# Appendix: The bubble self-energy and its Kramers–Kronig relation in a three-mode model

## 1. Model and conventions

Three harmonic modes are coupled by one cubic term,

$$
H=\sum_{i=0}^{2}\hbar\omega_i\left(a_i^\dagger a_i+\tfrac12\right)+g\,A_0A_1A_2,\qquad A_i=a_i+a_i^\dagger .
$$

Mode 0 stands for the transverse optical (TO) mode; modes 1 and 2 are its partners, with $0<\omega_1<\omega_2$. The coupling $g$ is a real energy. The combinations needed below are

$$
\omega_\pm=\omega_2\pm\omega_1,\qquad N_+=1+n_1+n_2,\qquad N_-=n_1-n_2,
$$

where $n_i=1/(e^{\beta\hbar\omega_i}-1)$ and $\beta=1/(k_BT)$. Since $\omega_1<\omega_2$, both $N_+$ and $N_-$ are positive for $T>0$.

The propagator of mode 0 is $G(i\nu)=-\int_0^{\beta\hbar}d\tau\,e^{i\nu\tau}\langle T_\tau A_0(\tau)A_0(0)\rangle$, with $\nu=2\pi l/(\beta\hbar)$ and integer $l$. For $g=0$ it is $G_0(i\nu)=2\omega_0/[(i\nu)^2-\omega_0^2]$. The self-energy $\Pi$ is a frequency, defined by $G^{-1}=G_0^{-1}-\Pi$. On the real axis,

$$
\Pi(\omega+i0^+)=\Delta(\omega)-i\Gamma(\omega),\qquad
G(\omega)=\frac{2\omega_0}{\omega^2-\omega_0^2-2\omega_0[\Delta(\omega)-i\Gamma(\omega)]}.
$$

To first order in $\Pi$ the pole lies at $\omega_0+\Delta(\omega_0)-i\Gamma(\omega_0)$ when $\Pi$ is smooth there. With the time factor $e^{-i\omega t}$ the amplitude then decays at the rate $\Gamma$ and the energy at the rate $2\Gamma$.

## 2. The Matsubara sum

The self-energy is taken to second order in $g$. Because $\langle A_1A_2\rangle=0$ in the harmonic system, there is no tadpole term, and the bubble is the whole second-order self-energy:

$$
\Pi(i\nu)=-\frac{g^2}{\hbar^2}\,\frac{1}{\beta\hbar}\sum_{m}
\frac{2\omega_1}{\nu_m^2+\omega_1^2}\;
\frac{2\omega_2}{(\nu-\nu_m)^2+\omega_2^2}.
$$

By the convolution theorem the frequency sum equals a time integral of a product,

$$
\Pi(i\nu)=-\frac{g^2}{\hbar^2}\int_0^{\beta\hbar}d\tau\,e^{i\nu\tau}D_1(\tau)D_2(\tau),\qquad
D_i(\tau)=(n_i+1)e^{-\omega_i\tau}+n_ie^{\omega_i\tau}.
$$

The product contains four exponentials $e^{-E\tau}$. Since $e^{i\nu\beta\hbar}=1$, each integrates to

$$
\int_0^{\beta\hbar}d\tau\,e^{(i\nu-E)\tau}=\frac{1-e^{-\beta\hbar E}}{E-i\nu}.
$$

With $(n_i+1)e^{-\beta\hbar\omega_i}=n_i$, the numerators become differences of forward and backward weights:

- $E=\omega_+$ gives $(n_1+1)(n_2+1)-n_1n_2=N_+$, and $E=-\omega_+$ gives $-N_+$.
- $E=\omega_-$ gives $n_1(n_2+1)-(n_1+1)n_2=N_-$, and $E=-\omega_-$ gives $-N_-$.

Therefore

$$
\Pi(i\nu)=-\frac{g^2}{\hbar^2}\sum_{s=\pm}N_s\left[\frac{1}{\omega_s-i\nu}+\frac{1}{\omega_s+i\nu}\right].
$$

## 3. Shift, damping and the Kramers–Kronig relation

The continuation $i\nu\to\omega+i0^+$ uses $1/(x-i0^+)=P(1/x)+i\pi\delta(x)$. The real part is

$$
\Delta(\omega)=-\frac{g^2}{\hbar^2}\,P\sum_{s=\pm}N_s\left[\frac{1}{\omega_s-\omega}+\frac{1}{\omega_s+\omega}\right]
=\frac{g^2}{\hbar^2}\,P\sum_{s=\pm}\frac{2\omega_sN_s}{\omega^2-\omega_s^2},
$$

and the imaginary part gives

$$
\Gamma(\omega)=\frac{\pi g^2}{\hbar^2}\sum_{s=\pm}N_s\left[\delta(\omega-\omega_s)-\delta(\omega+\omega_s)\right].
$$

Thus $\Delta$ is even and $\Gamma$ is odd. For $\omega>0$ only the first delta function of each bracket contributes, so that

$$
\frac{2}{\pi}P\int_0^\infty d\omega'\,\frac{\omega'\Gamma(\omega')}{\omega^2-\omega'^2}
=\frac{2}{\pi}\,\frac{\pi g^2}{\hbar^2}\sum_{s=\pm}\frac{\omega_sN_s}{\omega^2-\omega_s^2}
=\Delta(\omega),\qquad \omega\neq\omega_\pm .
$$

This is the Kramers–Kronig relation, obtained term by term. Its sign belongs to the convention $\Pi=\Delta-i\Gamma$. A decay channel above $\omega$ lowers the mode, and a channel below $\omega$ raises it.

## 4. Comparison with the general statement

For many modes let the cubic energy be $\sum_{\lambda\lambda'\lambda''}V_3(\lambda,\lambda',\lambda'')A_\lambda A_{\lambda'}A_{\lambda''}$, with symmetric $V_3$, all ordered triples included and no factor $1/3!$. The force operator on mode 0 then contains $3\sum_{12}V_3(0,1,2)A_1A_2$. Its correlation function has two equal pairings, so the prefactor is $2\times3^2=18$:

$$
\begin{aligned}
\Delta(\omega)=-\frac{18}{\hbar^2}\sum_{12}|V_3(0,1,2)|^2\,P\Big\{&(1+n_1+n_2)\Big[\frac{1}{\omega_1+\omega_2-\omega}+\frac{1}{\omega_1+\omega_2+\omega}\Big]\\
&+(n_1-n_2)\Big[\frac{1}{\omega_2-\omega_1-\omega}+\frac{1}{\omega_2-\omega_1+\omega}\Big]\Big\}.
\end{aligned}
$$

This is the bubble part; tadpole and quartic terms are separate.

In the three-mode model the six orderings of one triple give $g=6V_3(0,1,2)$. The sum over ordered pairs counts $(1,2)$ and $(2,1)$, and the braces are unchanged when 1 and 2 are exchanged. The prefactor is therefore $2\times18\,V_3^2=36V_3^2=g^2$, and the general formula reduces to the result of Section 3. Conversely, the general sum consists of terms of the three-mode form, so the Kramers–Kronig relation carries over by linearity. It extends to a continuous density of pairs wherever the principal-value integral exists.

## 5. Check by energy levels

The shift also follows without propagators. Let the integers $m_0,m_1,m_2$ be the occupations of a level, and let $\hbar\varepsilon$ be the energy gained by the partners in a virtual transition of weight $w_\varepsilon$. For $\omega_0$ different from $\omega_\pm$, $\omega_1$ and $\omega_2$, second-order perturbation theory gives

$$
E^{(2)}=\frac{g^2}{\hbar}\sum_\varepsilon w_\varepsilon\left[\frac{m_0}{\omega_0-\varepsilon}-\frac{m_0+1}{\omega_0+\varepsilon}\right].
$$

The spacing between the levels $m_0$ and $m_0+1$ changes by

$$
\frac{g^2}{\hbar}\sum_\varepsilon w_\varepsilon\left[\frac{1}{\omega_0-\varepsilon}-\frac{1}{\omega_0+\varepsilon}\right].
$$

The weights are $(m_1+1)(m_2+1)$ for $\varepsilon=\omega_+$, $m_1m_2$ for $-\omega_+$, $m_1(m_2+1)$ for $\omega_-$, and $(m_1+1)m_2$ for $-\omega_-$. The bracket is odd in $\varepsilon$, so the weights of opposite gains subtract. Averaging over independent harmonic occupations turns the differences into $N_+$ and $N_-$. The mean change of the spacing is $\hbar\Delta(\omega_0)$.

## 6. Closed solution with numbers

With the $\Delta$ of Section 3, the poles of $G$ obey

$$
\omega^2-\omega_0^2=\sum_{s=\pm}\frac{c_s^2}{\omega^2-\omega_s^2},\qquad c_s^2=\frac{4g^2\omega_0\omega_sN_s}{\hbar^2}.
$$

This is the eigenvalue condition for $\omega^2$ of the matrix

$$
M=\begin{pmatrix}\omega_0^2&c_+&c_-\\ c_+&\omega_+^2&0\\ c_-&0&\omega_-^2\end{pmatrix}.
$$

The bubble thus acts on mode 0 as two linearly coupled oscillators with frequencies $\omega_+$ and $\omega_-$. For eigenvalues $\Omega_k^2$,

$$
G(\omega)=\sum_{k=1}^{3}\frac{2\omega_0u_k}{\omega^2-\Omega_k^2},\qquad
u_k=\left[1+\sum_{s=\pm}\frac{c_s^2}{(\Omega_k^2-\omega_s^2)^2}\right]^{-1},\qquad \sum_ku_k=1 .
$$

Frequencies are now given as wavenumbers $\omega/(2\pi c)$, and the coupling as $g/(hc)$. The harmonic frequency $\omega_0$ is set to 366 cm⁻¹, the compiled TO value of GaP (Peng Han 2011). The temperature is 300 K. The partner frequencies 130 and 260 cm⁻¹ and the coupling 5 cm⁻¹ are assumed, so the shifts below are those of the model.

The occupations are $n_1=$ 1.16 and $n_2=$ 0.403. The sum channel at 390 cm⁻¹ contributes −2.75 cm⁻¹ to $\Delta(\omega_0)$. The difference channel at 130 cm⁻¹ contributes 0.042 cm⁻¹. The opposite signs follow from the positions of the two channels, one above and one below $\omega_0$. The total is −2.71 cm⁻¹.

| Pole | $\Omega_k$ (cm⁻¹) | Weight $u_k$ |
|---|---|---|
| difference-like | 129.88 | 2.6 × 10⁻⁴ |
| TO-like | 363.53 | 0.916 |
| sum-like | 392.34 | 0.0841 |

The TO-like pole lies above the first-order estimate $\omega_0+\Delta(\omega_0)=$ 363.29 cm⁻¹, because the pole condition evaluates $\Delta$ at the shifted frequency.

The two higher poles avoid each other where $\omega_0$ passes the sum frequency $\omega_+=$ 390 cm⁻¹. They are plotted against a varied $\omega_0$, with the partner frequencies fixed at 130 and 260 cm⁻¹, the coupling at 5 cm⁻¹ and the temperature at 300 K; the difference-like pole lies below the plotted range. Away from the crossing, one pole stays close to the uncoupled mode 0 and the other close to $\omega_+$.

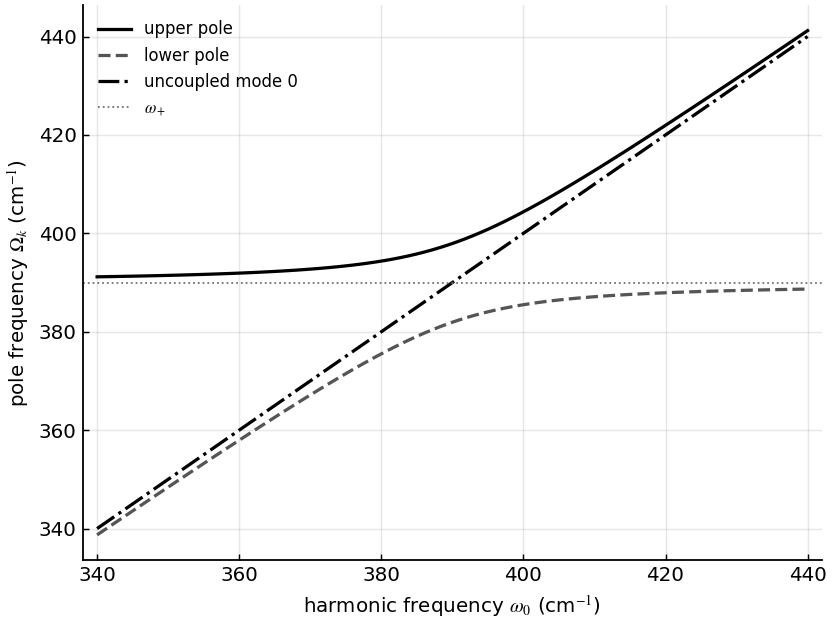

## 7. A two-phonon density edge

The single pair is now replaced by $N$ pairs with couplings $g/\sqrt N$, at $T=0$. There $N_-=0$ and $N_+=1$. The sum frequencies fill the interval from $a$ to $b$ evenly. For $N\to\infty$ and $\omega>0$,

$$
\Gamma(\omega)=\Gamma_0=\frac{\pi g^2}{\hbar^2(b-a)}\quad(a<\omega<b),\qquad \Gamma(\omega)=0\ \text{outside},
$$

and the Kramers–Kronig integral gives

$$
\Delta(\omega)=\frac{2\Gamma_0}{\pi}P\int_a^b\frac{\omega'\,d\omega'}{\omega^2-\omega'^2}
=\frac{\Gamma_0}{\pi}\ln\left|\frac{\omega^2-a^2}{b^2-\omega^2}\right| .
$$

The upward step in the damping at $a$ produces a logarithmic minimum in the shift: $\Delta\to-\infty$ from both sides of $a$. Inside the band $\Delta$ changes sign at $\omega^2=(a^2+b^2)/2$.

The assumed edges are $a=$ 370 and $b=$ 470 cm⁻¹, and the assumed coupling is 10 cm⁻¹. They give $\Gamma_0=$ 3.14 cm⁻¹ and a sign change at 423 cm⁻¹.

| $\omega$ (cm⁻¹) | $\Gamma(\omega)$ (cm⁻¹) | $\Delta(\omega)$ (cm⁻¹) |
|---|---|---|
| 350 | 0 | −1.92 |
| 366 | 0 | −3.39 |
| 369 | 0 | −4.74 |
| 371 | 3.14 | −4.72 |
| 380 | 3.14 | −2.32 |

At $\omega_0$, just below the edge, the damping vanishes while the shift does not: the shift is fixed by $\Gamma$ at other frequencies.

The edge also secures an undamped pole. For $0<\omega<a$ the function $F(\omega)=\omega^2-\omega_0^2-2\omega_0\Delta(\omega)$ increases, since $\Delta$ decreases there, and $F\to+\infty$ at $a$. If $\omega_0>(4\Gamma_0/\pi)\ln(b/a)$, then $F(0)<0$, and $F$ has one zero below the edge. The parameters meet this condition, and the zero lies at 363.12 cm⁻¹.